# Margin comments: reading a catalyst colloid from the density it leaves on polyimide

**Beside the problem.** An activator colloid is diluted to one tenth of its stock concentration. Flat polyimide coupons stay in the still liquid at 298 K for a time $t$ each, and the particles adsorbed per area, $N$, are counted. The readings are made for this exercise and rounded as data are:

| $t$ (s) | $N$ (µm⁻²) |
|---|---|
| 5 | 72 |
| 10 | 97 |
| 20 | 142 |
| 40 | 203 |
| 80 | 276 |

Each $N$ has an independent relative standard error $\sigma_N$ of 3 %, rounding included; the times carry no error. The stock has a hydrodynamic volume fraction of 2.1 × 10⁻⁵, also made for the exercise. After dilution the fraction is $\phi$, with a relative standard error $\sigma_\phi$ of 10 %, independent of the counts. The viscosity $\eta$ is assumed to be 0.0009 Pa s. Wanted are the hydrodynamic radius $a$ and the number concentration $c$ of the diluted bath.

**Beside "the surface is a perfect sink".** The model takes equal, non-interacting spheres, a half-space of liquid without convection, a constant diffusion coefficient $D$, and adsorption that is immediate, irreversible and unhindered by particles already attached. The concentration $n(x,t)$ at distance $x$ from the polyimide then obeys $\partial_t n=D\,\partial_x^2 n$ with $n(x,0)=c$ and $n(0,t)=0$. The solution is

$$n=c\,\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad D\,\partial_x n\big|_{x=0}=c\sqrt{\frac{D}{\pi t}} .$$

**Beside "integrating the flux".** The flux diverges at $t=0$, but as $t^{-1/2}$, which is integrable:

$$N=\int_0^t c\sqrt{\frac{D}{\pi t'}}\,dt'=2c\sqrt{\frac{Dt}{\pi}},\qquad t=\frac{\pi N^2}{4Dc^2}.$$

With the Stokes–Einstein relation for a no-slip sphere, $D=kT/(6\pi\eta a)$, this becomes

$$t=\frac{3\pi^2\eta a N^2}{2kTc^2}.$$

**Beside the square root of time.** The exponent can be tested before any parameter is inferred. Successive times differ by a factor of 2, so $\ln t$ is evenly spaced, and the least-squares slope of $\ln N$ against $\ln t$ is

$$p=\frac{2\ln(N_5/N_1)+\ln(N_4/N_2)}{10\ln 2},\qquad \sigma_p=\frac{\sigma_N}{\sqrt{10}\,\ln 2}.$$

The data give $p$ = 0.494 with standard error 0.014. The model's value $1/2$ lies within one standard error.

**Beside "fit the data to find $D$".** At fixed $T$ and $\eta$, the counts depend on the parameters through one combination,

$$G=\frac{N^2}{t}=\frac{4Dc^2}{\pi}=\frac{2kTc^2}{3\pi^2\eta a}.$$

Multiplying $a$ by 4 and $c$ by 2 leaves every predicted count unchanged, so further counts cannot separate the two. The volume fraction supplies the second equation, $\phi=\tfrac43\pi a^3c$. Eliminating $c$ gives

$$a=\left(\frac{3kT\phi^2}{8\pi^4\eta G}\right)^{1/7},\qquad c=\frac{3\phi}{4\pi a^3}.$$

**Beside the choice of average.** Equal relative errors in $N$ are equal errors in $\ln N$, to first order. With the exponent fixed at $1/2$, least squares in the logarithm therefore gives the geometric mean

$$G=\left(\prod_{i=1}^{5}\frac{N_i^2}{t_i}\right)^{1/5},\qquad \sigma_G=\frac{2\sigma_N}{\sqrt5}.$$

Here $G$ = 993 µm⁻⁴ s⁻¹, with a relative standard error of 2.7 %.

**Beside "errors propagate as usual".** For small errors, write $\delta_y=\delta y/y$. The two solutions give

$$\delta_a=\frac{2\delta_\phi-\delta_G}{7},\qquad \delta_c=\frac{\delta_\phi+3\delta_G}{7}.$$

Since $\delta_\phi$ and $\delta_G$ are independent,

$$\sigma_a=\frac{\sqrt{4\sigma_\phi^2+\sigma_G^2}}{7},\quad \sigma_c=\frac{\sqrt{\sigma_\phi^2+9\sigma_G^2}}{7},\quad \operatorname{cov}(\delta_a,\delta_c)=\frac{2\sigma_\phi^2-3\sigma_G^2}{49}.$$

The seventh root compresses the errors. The inferred values are:

| Quantity | Value | Standard error |
|---|---|---|
| $a$ (nm) | 5.00 | 0.14 |
| $c$ (cm⁻³) | 4.01 × 10¹² | 7.4 × 10¹⁰ |
| $D$ (cm² s⁻¹) | 4.85 × 10⁻⁷ | 1.4 × 10⁻⁸ |

The relative error of $D$ equals that of $a$, because $D\propto1/a$. These errors hold $T$ and $\eta$ fixed. A small relative change $\delta_\eta$ in the assumed viscosity shifts $a$ by $-\delta_\eta/7$ and $c$ by $+3\delta_\eta/7$, both relative.

The counts require a concentration that rises with the assumed radius, as $a^{1/2}$, whereas the volume fraction requires one that falls, as $a^{-3}$. The two conditions are plotted for $G$ = 993 µm⁻⁴ s⁻¹ and $\phi$ = 2.1 × 10⁻⁶, with $T$ = 298 K and $\eta$ = 0.0009 Pa s held fixed. Either curve alone allows every radius shown; their crossing selects $a$ = 5.00 nm.

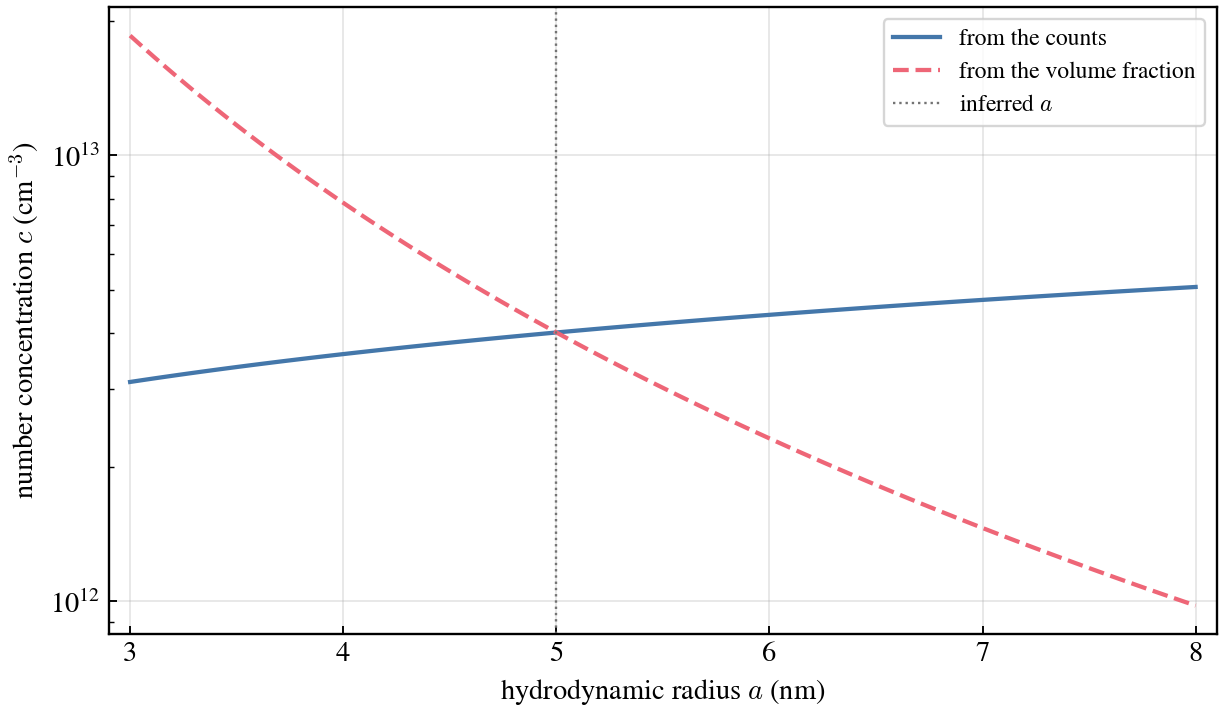

**Beside "insert $a$ and $c$ to predict the time".** For a target density $N_*$ of 250 µm⁻², the inferred parameters give $t_*$ = 62.9 s. Since $t_*\propto a/c^2$, its relative variance is

$$\sigma_t^2=\sigma_a^2+4\sigma_c^2-4\operatorname{cov}(\delta_a,\delta_c)=\sigma_G^2 .$$

The volume-fraction error cancels, leaving 2.7 %, or 1.7 s. Dropping the covariance would give 4.7 %, an overestimate. The viscosity cancels as well: $t_*=N_*^2/G$ contains neither $\eta$ nor $\phi$. The counts alone fix the immersion time in this bath; the volume fraction and viscosity are needed to say which particles, and how many, produced it.